Virtual-interface inversion: reading the dielectric function of the newest layer from the complex reflection coefficient

What I want to show

A film grows towards the light source, and I record its normal-incidence reflection coefficient r at vacuum wavenumber k = ω/c. With Y = (1 − r)/(1 + r), the material being added at thickness h has

ε(h) = Y² + (i/k) dY/dh.

The buried stack enters through the measured Y alone, so I need no model of it.

Premises and conventions

1. Fields vary as exp(−iωt). A passive absorbing medium then has Im ε > 0.
2. The z axis points out of the sample. The surface is the plane z = h, with vacuum above it. Light arrives travelling towards −z, and nothing arrives from below.
3. The stack is planar, laterally uniform, linear, local and non-magnetic, with permittivity ε(z) for electric fields in the plane. For a wurtzite film with its c axis along z, hexagonal symmetry makes the in-plane tensor a scalar, so ε is the component perpendicular to c.
4. Growth is slow enough to treat each instant as a static stack. Material already deposited keeps its ε(z), and the newest material has its final ε as soon as it is added.
5. r is the complex ratio of reflected to incident electric field, both taken at the current surface z = h, and 1 + r ≠ 0.

Step 1: the field equations

I take E along x and H along y. Faraday's and Ampère's laws become

dE/dz = iωμ₀H,
dH/dz = iωε₀ε(z)E.

With Z₀ = √(μ₀/ε₀), I have ωμ₀ = kZ₀ and ωε₀ = k/Z₀. I define the normalised admittance looking into the sample as

Y(z) = −Z₀H/E = (i/k)(dE/dz)/E.

The minus sign makes Y = 1 for a vacuum wave travelling towards −z.

Step 2: the admittance at the surface is measurable

In the vacuum,

E = E₀[exp(−ik(z − h)) + r exp(ik(z − h))].

At z = h this gives E = E₀(1 + r) and dE/dz = −ikE₀(1 − r). Hence

Y(h) = (1 − r)/(1 + r).

Tangential E and H are continuous across the surface, so this is also the admittance just inside the newest material.

Step 3: the admittance obeys a first-order equation

I differentiate Y = −Z₀H/E and insert the field equations:

dY/dz = −Z₀(dH/dz)/E + Z₀H(dE/dz)/E²
= −ikε + ikY².

The second term follows from Z₀H/E = −Y. So, wherever E ≠ 0,

dY/dz = ik[Y² − ε(z)].

Step 4: from depth to growth

The equation above describes a change of position in one fixed stack. The experiment changes the stack. I have to show that the two derivatives agree.

At the bottom, the absence of a wave from below fixes the ratio H/E. The linear field equations then carry the pair (E, H) upwards, uniquely up to a common amplitude. The amplitude cancels in Y, so Y(z) depends on the material below z and not on what lies above.

By premise 4 the material below z stays as it was. The surface admittance measured when the thickness was z is therefore the same number as Y(z) inside the thicker stack. The recorded curve Y(h) is the depth profile Y(z) with z = h, and its slope obeys Step 3:

dY/dh = ik[Y² − ε(h)].

Dividing by ik and using 1/i = −i,

ε(h) = Y² + (i/k) dY/dh.

This is the result. The current surface acts as a virtual interface: everything beneath it is summarised by one complex number, Y.

Three consequences

Change of material. At an abrupt interface Y is continuous, but its slope is not. When the deposited permittivity switches from ε₁ to ε₂, the slope jumps by −ik(ε₂ − ε₁). The derivative must therefore be taken on the side of the newer material.

Growth rate. If dh/dt = G, then dY/dh = (1/G) dY/dt. Using a wrong rate G′ returns Y² + (G/G′)(ε − Y²) in place of ε.

Phase reference. Suppose the instrument refers its phase to the fixed plane z = 0 and reports r₀. Comparing the two forms of the vacuum field gives r = r₀ exp(2ikh). Substitution into the result yields

ε = 1 − (2i/k) exp(2ikh) (dr₀/dh)/(1 + r)².

A constant r₀ gives ε = 1, as it must when the "added material" is vacuum.

Step 5: a form for two readings

Data come at finite spacing. Let Y_a and Y_b be the admittances before and after adding a thickness d of uniform permittivity ε = n². From dE/dz = −ikYE at the lower face, the field at height s in this slice is

E = E_a[cos(nks) − i(Y_a/n) sin(nks)].

Evaluating (i/k)(dE/dz)/E at s = d, and writing x = nkd,

Y_b = n(Y_a − in tan x)/(n − iY_a tan x).

I clear the denominator and solve for n²:

ε = Y_aY_b + (i/(kd))(Y_b − Y_a)(x/tan x).

For small |x| I replace x/tan x by 1, which removes the unknown n from the right-hand side:

ε_est = Y_aY_b + (i/(kd))(Y_b − Y_a).

Subtracting ε gives the error of this replacement:

ε_est − ε = (ε − Y_aY_b)(tan x/x − 1).

Since tan x/x − 1 → x²/3 as x → 0, the error falls as d².

Reading errors pull the other way. To first order, an error δr in the second reading alone shifts the estimate by

δε = −2[Y_a + i/(kd)] δr/(1 + r_b)².

The term in 1/(kd) grows as the slice gets thinner.

Numerical illustration: a model of GaN growth on an AlN buffer at 2.5 eV

I generate reflection coefficients from a known model stack, then invert them without using that stack. The permittivities are assumed model parameters, so the results belong to the model and not to the real materials:

film standing for GaN: ε_f = 5.8 + 0.1i (assumed)
buffer standing for AlN: ε_b = 4.6 (assumed)
semi-infinite substrate: ε_s = 18 + 0.5i (assumed)

The buffer is D = 200 nm thick. I take readings at h = 50 nm and after a further d = 1 nm. The photon energy gives k = 0.01267 nm⁻¹.

For the forward calculation, n_j = √ε_j and the Fresnel coefficient from medium i to medium j is r_ij = (n_i − n_j)/(n_i + n_j), with v for vacuum. Summing the multiple reflections in the buffer and then in the film gives

Γ = [r_fb + r_bs exp(2in_b kD)]/[1 + r_fb r_bs exp(2in_b kD)],
r(h) = [r_vf + Γ exp(2in_f kh)]/[1 + r_vf Γ exp(2in_f kh)].

The two readings are

r_a: real part −0.5410762, imaginary part −0.2324715
r_b: real part −0.5284791, imaginary part −0.2410090

From here on I use r_a, r_b, k and d alone. The admittances are

Y_a: real part 2.46810, imaginary part 1.75680
Y_b: real part 2.36299, imaginary part 1.71893

and the two-reading formula returns

ε_est = 5.8010 + 0.09744i.

The distance |ε_est − ε_f| is 0.0027, and it agrees with the finite-slice error formula of Step 5. Leaving out the derivative term and taking Y_a² as the permittivity would give a real part of 3.005 and an imaginary part of 8.672, which lies further from ε_f.

To test the independence from the buried stack, I change the buffer thickness to 150 nm and leave the inversion untouched. The first reading moves to a real part of −0.5440 and an imaginary part of 0.2231. The inversion returns

ε_est = 5.8006 + 0.1029i,

at a distance of 0.0029 from ε_f.

Finally, the cost of a reading error. For the first stack, an assumed error |δr| = 0.0001 in r_b alone shifts the estimate by |δε| = 0.058 to first order.

At what slice thickness does the finite-slice error overtake the effect of the reading error? The plot shows both against d for the first stack, with the photon energy held at 2.5 eV, the first reading at h = 50 nm and |δr| = 0.0001. The curves cross near d = 3 nm: thinner slices are limited by the reading error, thicker ones by the replacement of x/tan x by 1.

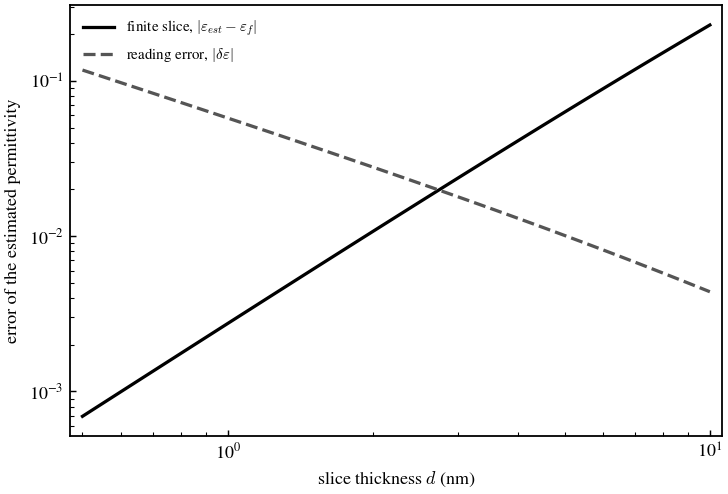

